\section*{Nitrogen content and growth rate of a dilute nitride: solution}

\textbf{Question.} A film of GaAs$_{1-y}$N$_y$ grows by molecular-beam epitaxy on the (001) face of GaAs. Group-III atoms set the growth rate, and a plasma source supplies active nitrogen. Derive the nitrogen fraction $y$ from the fluxes, show in what sense $y$ is inversely proportional to the growth rate at fixed plasma conditions, and apply the result to a film with $y=$ 0.01 grown at 1 micrometre per hour.

\subsection*{Premises and conventions}

All fluxes are mean numbers of atoms per unit area of the surface and per unit time.

\begin{enumerate}
\item The group-III flux is $J_{\mathrm{III}}$. Every arriving group-III atom enters a cation site; none desorbs and none collects in droplets.
\item The active nitrogen flux is $J_{\mathrm N}>0$. It counts atoms, so an active molecule N$_2$ contributes two. Each of these atoms enters an anion site with probability $s$, where $0<s\le 1$, and otherwise leaves the surface.
\item Fixed plasma conditions mean that $J_{\mathrm N}$ is constant. The probability $s$ is also constant: it depends neither on $J_{\mathrm{III}}$ nor on $y$.
\item Arsenic fills every anion site that nitrogen leaves free. The crystal has no vacancies, antisite atoms or interstitial atoms, so it contains as many anions as cations.
\item Atoms stay in the layer in which they are incorporated.
\item The film is pseudomorphic: its in-plane lattice constant equals the lattice constant $a_s$ of the substrate. It obeys linear elasticity with a ratio $\rho=C_{12}/C_{11}$ independent of $y$. Its relaxed lattice constant follows Vegard's law, $a(y)=a_s(1-\delta y)$, with a constant $\delta>0$.
\end{enumerate}

Two growth rates must be distinguished. The layer rate $R$ is the number of monolayers per unit time, where one monolayer is one cation plane together with one anion plane. The thickness rate $g$ is the increase of film thickness per unit time.

\subsection*{Part (a): composition from the fluxes [4 marks]}

Consider an area $A$ during a time $\Delta t$ in which the fluxes are constant. By premise 1 the number of cations added is
\begin{equation}
N_{\mathrm{III}}=J_{\mathrm{III}}A\,\Delta t .
\label{eq:cations}
\end{equation}

If $n$ active nitrogen atoms arrive and each is incorporated with probability $s$, the mean number incorporated is
\begin{equation}
\sum_{k=0}^{n}k\binom{n}{k}s^{k}(1-s)^{n-k}=ns .
\label{eq:binomial}
\end{equation}
The mean number that arrives is $J_{\mathrm N}A\,\Delta t$, and therefore
\begin{equation}
N_{\mathrm N}=sJ_{\mathrm N}A\,\Delta t .
\label{eq:nitrogen}
\end{equation}

By premise 4 the total number of anions equals the number of cations. Arsenic accounts for the difference,
\begin{equation}
N_{\mathrm{As}}=N_{\mathrm{III}}-N_{\mathrm N}.
\label{eq:arsenic}
\end{equation}
The fraction $y$ is the share of anion sites that hold nitrogen. Hence
\begin{equation}
y=\frac{N_{\mathrm N}}{N_{\mathrm N}+N_{\mathrm{As}}}
=\frac{N_{\mathrm N}}{N_{\mathrm{III}}}
=\frac{sJ_{\mathrm N}}{J_{\mathrm{III}}}.
\label{eq:fraction}
\end{equation}

The arsenic flux does not appear, because arsenic fills whatever sites remain. Since $N_{\mathrm{As}}$ cannot be negative, equation (\ref{eq:fraction}) requires $J_{\mathrm{III}}\ge sJ_{\mathrm N}$, which is the same as $y\le 1$.

\subsection*{Part (b): the law for the layer rate [4 marks]}

The cations form a face-centred lattice. In a (001) cation plane, a square of side $a_s$ has one atom at its centre and four at its corners, and each corner atom is shared by four squares. The square thus holds two cations, and the areal density of one monolayer is
\begin{equation}
\Sigma=\frac{2}{a_s^{2}} .
\label{eq:density}
\end{equation}
By premise 6 the in-plane lattice constant is $a_s$ for every $y$, so $\Sigma$ does not depend on composition. One monolayer is complete when $\Sigma$ cations per unit area have been added. The layer rate is therefore
\begin{equation}
R=\frac{J_{\mathrm{III}}}{\Sigma}=\frac{a_s^{2}J_{\mathrm{III}}}{2}.
\label{eq:layerrate}
\end{equation}

Multiplication of equations (\ref{eq:fraction}) and (\ref{eq:layerrate}) removes $J_{\mathrm{III}}$:
\begin{equation}
yR=\frac{a_s^{2}sJ_{\mathrm N}}{2}\equiv C .
\label{eq:layerlaw}
\end{equation}
The right-hand side contains $s$, $J_{\mathrm N}$ and $a_s$, all of them constant at fixed plasma conditions. The nitrogen fraction is thus inversely proportional to the layer rate. Nitrogen enters at a constant rate per unit area, and faster growth distributes it over more anion sites.

\subsection*{Part (c): the law for the thickness rate [6 marks]}

The thickness of a monolayer is half the lattice constant $a_\perp$ along the growth direction, and $a_\perp$ depends on $y$ through the strain. Relative to the relaxed film, the strains in the plane and along the normal are
\begin{equation}
\varepsilon_\parallel=\frac{a_s-a}{a},\qquad
\varepsilon_\perp=\frac{a_\perp-a}{a}.
\label{eq:strains}
\end{equation}
The elastic energy density of a cubic crystal under these strains, without shear, is
\begin{equation}
U=\tfrac12 C_{11}\left(2\varepsilon_\parallel^{2}+\varepsilon_\perp^{2}\right)
+C_{12}\left(\varepsilon_\parallel^{2}+2\varepsilon_\parallel\varepsilon_\perp\right).
\label{eq:energy}
\end{equation}
The surface is free, so the normal stress vanishes:
\begin{equation}
\frac{\partial U}{\partial\varepsilon_\perp}
=C_{11}\varepsilon_\perp+2C_{12}\varepsilon_\parallel=0 .
\label{eq:stress}
\end{equation}
This gives $\varepsilon_\perp=-2\rho\,\varepsilon_\parallel$. Insertion of the strains (\ref{eq:strains}) and multiplication by $a$ yield
\begin{equation}
a_\perp=a-2\rho\,(a_s-a).
\label{eq:aperp}
\end{equation}
Vegard's law gives $a_s-a=a_s\delta y$, and hence
\begin{equation}
a_\perp=a_s(1-\kappa y),\qquad \kappa=(1+2\rho)\,\delta .
\label{eq:kappa}
\end{equation}
The condition $\kappa<1$ is taken as a further premise; it keeps $a_\perp$ positive for every $y$ between 0 and 1.

The thickness rate is the layer rate times the monolayer thickness:
\begin{equation}
g=R\,\frac{a_\perp}{2}=\frac{a_s^{3}J_{\mathrm{III}}}{4}\,(1-\kappa y).
\label{eq:thickrate}
\end{equation}
Multiplication by $y=sJ_{\mathrm N}/J_{\mathrm{III}}$ gives
\begin{equation}
yg=K(1-\kappa y),\qquad K=\frac{a_s^{3}sJ_{\mathrm N}}{4}.
\label{eq:thicklaw}
\end{equation}
The quantity $K$ has the dimension of a growth rate and is constant at fixed plasma conditions. The product $yg$ equals $K$ if the monolayer thickness does not depend on composition, that is, if $\kappa=0$. Otherwise it lies below $K$ by the relative amount $\kappa y$.

Equation (\ref{eq:thicklaw}) is linear in $y$. Collecting the terms in $y$ gives $y(g+\kappa K)=K$, so that
\begin{equation}
y=\frac{K}{g+\kappa K},\qquad \frac1y=\frac{g}{K}+\kappa .
\label{eq:closed}
\end{equation}
A plot of $1/y$ against $g$ is a straight line of slope $1/K$ and intercept $\kappa$. The logarithmic slope of $y$ follows by differentiation:
\begin{equation}
\frac{d\ln y}{d\ln g}=-\frac{g}{g+\kappa K}=-(1-\kappa y).
\label{eq:slope}
\end{equation}
The last step uses $g/(g+\kappa K)=gy/K$ and equation (\ref{eq:thicklaw}). The slope tends to $-1$ as $\kappa y$ tends to zero, which is the law of inverse proportionality for the thickness rate.

\subsection*{Part (d): transfer from one growth rate to another [4 marks]}

Let a film grown at thickness rate $g_1$ have the fraction $y_1$. A second film is grown at $g_2$ with the same plasma conditions, and hence with the same $K$. Equation (\ref{eq:closed}), written for both films, gives
\begin{equation}
\frac1{y_2}-\kappa=\frac{g_2}{g_1}\left(\frac1{y_1}-\kappa\right).
\label{eq:transfer}
\end{equation}
Solving for $y_2$ gives
\begin{equation}
y_2=\frac{y_1g_1}{g_2(1-\kappa y_1)+\kappa y_1g_1}.
\label{eq:ytwo}
\end{equation}
Neither $s$ nor $J_{\mathrm N}$ needs to be known separately.

The simple inverse rule predicts $y_2^{(0)}=y_1g_1/g_2$. Division of the denominator in equation (\ref{eq:ytwo}) by $g_2$ gives
\begin{equation}
y_2=\frac{y_2^{(0)}}{1+\kappa\left(y_2^{(0)}-y_1\right)},
\qquad
\frac{y_2^{(0)}}{y_2}-1=\kappa\left(y_2^{(0)}-y_1\right).
\label{eq:error}
\end{equation}
For $\kappa>0$ the simple rule thus predicts too little nitrogen when growth is accelerated and too much when it is slowed.

\subsection*{Part (e): a growth rate that changes in time [3 marks]}

Let $J_{\mathrm{III}}(t)$ vary while the plasma conditions stay fixed, with $J_{\mathrm{III}}(t)\ge sJ_{\mathrm N}$ throughout. Equation (\ref{eq:layerlaw}) then holds for the material deposited in each short interval. If $R$ changes abruptly from $R_1$ to $R_2$, the fraction in the newly deposited material changes from $C/R_1$ to $C/R_2$. By premise 5 this step remains in the film.

Let $M$ monolayers grow in a time $T$. The number $m$ of deposited monolayers obeys $dm=R\,dt$, and $R>0$, so $m$ can replace $t$ as the variable. The mean fraction in the film is
\begin{equation}
\bar y=\frac1M\int_0^M y\,dm
=\frac1M\int_0^T yR\,dt=\frac{CT}{M}.
\label{eq:mean}
\end{equation}
Two films with equal $M$ and equal $T$ therefore have the same mean nitrogen fraction, whatever the course of $R(t)$ within each.

\subsection*{Part (f): numerical illustration [4 marks]}

The film has $y_1=$ 0.01 and grows by 1000 nm in 3600 s, which is 1 micrometre per hour. The material parameters are those of a model GaAsN crystal: an assumed substrate lattice constant $a_s=$ 0.56 nm, an assumed Vegard coefficient $\delta=$ 0.2 and an assumed elastic ratio $\rho=$ 0.5. The incorporation probability is assumed to be $s=$ 0.5. The results below are those of this model.

Equation (\ref{eq:kappa}) gives $\kappa=$ 0.40 and $a_\perp=$ 0.5578 nm. The layer rate is $R_1=2g_1/a_\perp$, which is 0.996 monolayers per second. From equation (\ref{eq:layerrate}) the group-III flux is
\begin{equation}
J_{\mathrm{III}}=\frac{2R_1}{a_s^{2}},
\label{eq:fluxnumber}
\end{equation}
or 6.35 atoms per square nanometre and second. The incorporated nitrogen flux $sJ_{\mathrm N}=y_1J_{\mathrm{III}}$ is 0.0635 in the same unit, and the active nitrogen flux $J_{\mathrm N}$ is 0.127. The constant in equation (\ref{eq:thicklaw}) is $K=$ 10.04 nm per hour.

At fixed plasma conditions, equation (\ref{eq:ytwo}) predicts the following:
\begin{itemize}
\item At 2 micrometres per hour, $y$ is 0.5010 per cent, and $yg$ is 10.02 nm per hour.
\item At half a micrometre per hour, $y$ is 1.992 per cent, and $yg$ is 9.960 nm per hour.
\end{itemize}
The original film has $yg=$ 10.00 nm per hour. By equation (\ref{eq:error}), the simple inverse rule is too low by 0.20 per cent of $y_2$ at the doubled rate and too high by 0.40 per cent of $y_2$ at the halved rate. Doubling the growth rate thus halves the nitrogen fraction, and halving the rate doubles it, to within half a per cent in this model.

The thickness rate $g$ is varied in the plot of the product $yg$, with $K=$ 10.04 nm per hour and $\kappa=$ 0.40 held fixed. The product rises towards $K$ as growth becomes faster, and it crosses the constant value $y_1g_1$ of the simple inverse rule at the original rate $g_1$. The vertical axis covers only a narrow range near $K$, so that the small departure from inverse proportionality is visible.

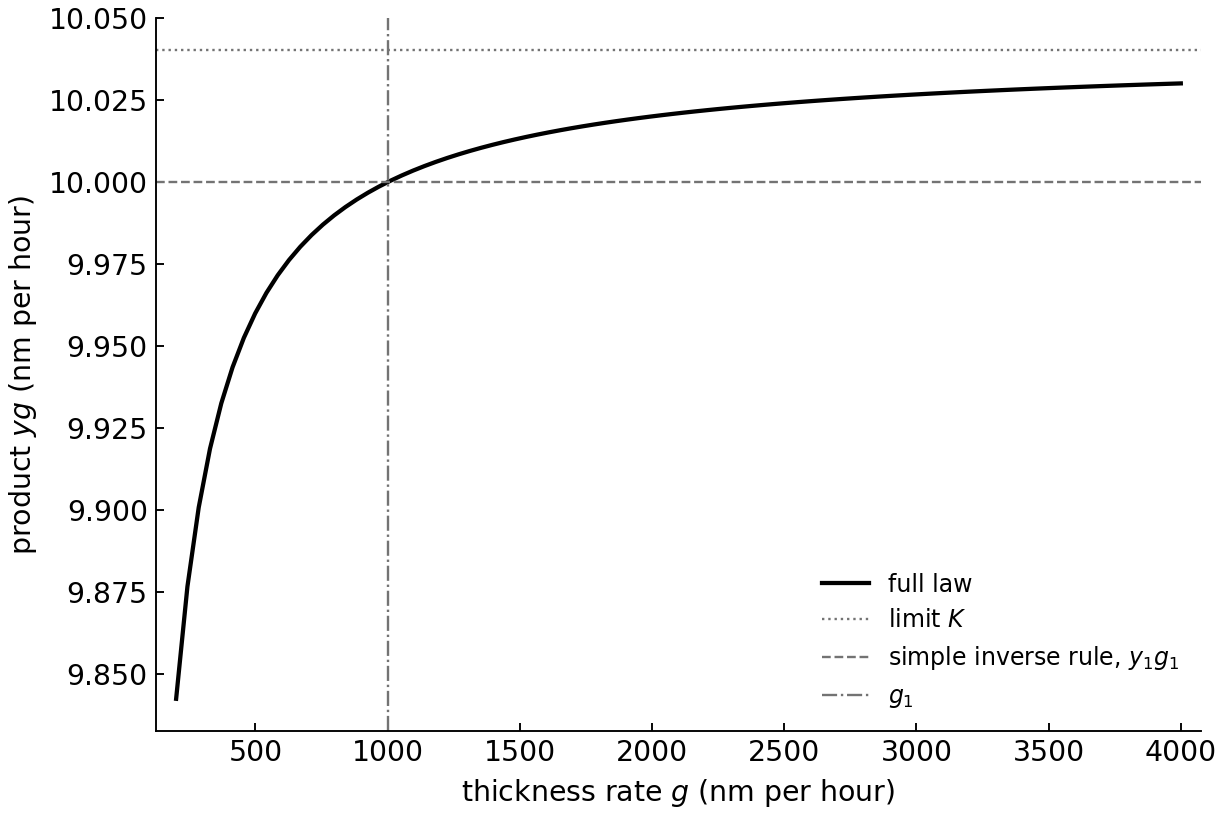

